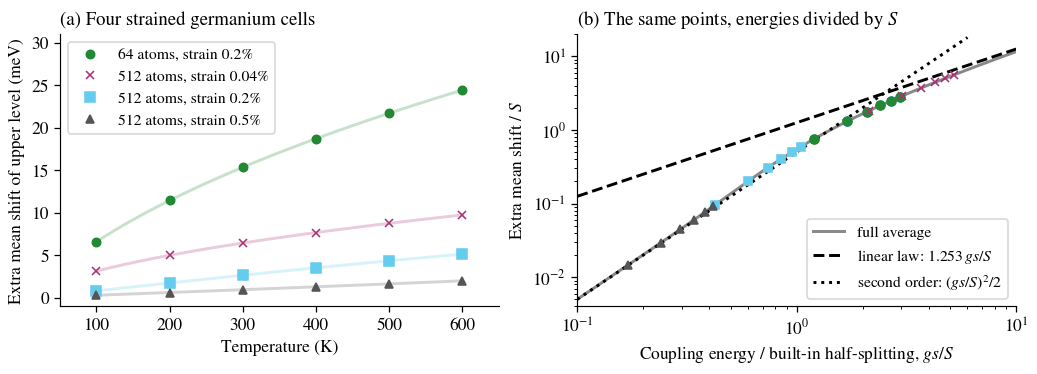

Stretching or compressing germanium in a plane splits its valence edge into two levels, separated by $2S$. The half-splitting $S$ is proportional to the built-in strain. Thermal changes in the edge lengths of a small periodic cell then disturb both levels. Two independent shape strains do this, each with rms value $s$ and coupling $g$ (energy per unit strain), where $gs\propto\sqrt{T/N}$ for $N$ atoms at temperature $T$.

The figure shows how far the upper level rises on average above its static position $S$. Each cell shape is treated as frozen, and the levels are averaged over all shapes. This is a four-state model with rough material parameters. It leaves out changes of the cell angles and the other lattice vibrations, so the energies describe the model cells, not the full thermal shift of real germanium.

**Question.** A fifth cell has 64 atoms and a built-in strain of 0.5%. Which value is closest to its extra mean shift at 300 K?

- **A.** 2.8 meV
- **B.** 6.1 meV
- **C.** 8.5 meV
- **D.** 15 meV

---

**Answer: C.**

**Panel (a), the markers: two influences.** Compare the green circles with the light-blue squares. The strain is the same, and the smaller cell shifts more because its shape fluctuates more. Now compare the three 512-atom cells: the shift shrinks as the built-in strain grows. The fifth cell combines a small size with a large strain, so the two influences compete.

**Panel (b), the collapse: one ratio.** For shape strains $Q_1$ and $Q_2$, the upper level lies at

$$\sqrt{(S+gQ_1)^2+(gQ_2)^2}.$$

Only two energies set its average, $gs$ and $S$. Once the shift is divided by $S$, it can depend only on $gs/S$, which is why all four cells fall on one grey curve. Cells with equal $gs/S$ are scaled copies of each other.

To place the fifth cell, start from the green circle at 300 K, the third from the left in panel (b). Raising the strain from 0.2% to 0.5% multiplies $S$ by 2.5 and leaves $gs$ alone, so the horizontal coordinate is divided by 2.5. The new point lands among the light-blue squares, just left of the fourth one.

**Back to panel (a): the matching temperature.** The fifth cell therefore has a scaled copy on the light-blue curve. Equal $gs/S$ requires equal $T/(N\times\text{strain}^2)$, so the copy's temperature is

$$T'=300\ \text{K}\times\frac{512}{64}\times\left(\frac{0.2}{0.5}\right)^2=384\ \text{K}.$$

Read the light-blue curve in panel (a) at this temperature and multiply by 2.5, the ratio of the two half-splittings. The product is option C. No value of $b$, $g$ or any elastic constant was needed.

**Why the other options fail**

The two straight lines in panel (b) show what each remaining option assumes.

**A** starts from the dark-grey triangle at 300 K, which has the right strain but too many atoms, and multiplies its shift by $\sqrt8$, the growth of $gs$. That would be correct if the shift were proportional to $gs$, as on the dashed line. The triangles follow the dotted line instead, which is twice as steep on these logarithmic axes. There, $Q_1$ moves the level up and down equally and averages out to first order, leaving a shift of $(gs)^2/2S$. The factor should be near 8.

Even 8 is slightly too small. Follow the grey curve from the triangles to the squares: it rises a little above the dotted line before crossing it further right. A shape strain $Q_1$ that opposes the built-in strain narrows the splitting and makes the level more sensitive to $Q_2$. This gain exceeds the loss when $Q_1$ widens the splitting, and in this range it also outweighs the weaker-than-quadratic growth of the square root at large $Q_2$. At the fifth cell's position the curve stands further above the dotted line than at the triangle, so the factor between the two shifts is about 8.8.

**B** starts from the green circle at 300 K in panel (a) and divides its shift by 2.5. This uses the second-order result, in which the shift varies as $1/S$ at fixed $gs$. But the green circle at 300 K sits where the grey curve has bent below the dotted line. Between there and the fifth cell's position, the curve is on average less steep than the dotted line, so the extra strain reduces the shift by a factor smaller than 2.5.

**D** keeps the green cell's shift unchanged, as if the built-in strain did not matter. That becomes true only far to the right, where the grey curve approaches the dashed line. The shift there is $1.253\,gs$, and $S$ has cancelled. The fifth cell lies on the other side of the bend, well below the dashed line, where the built-in splitting still suppresses much of the thermal shift.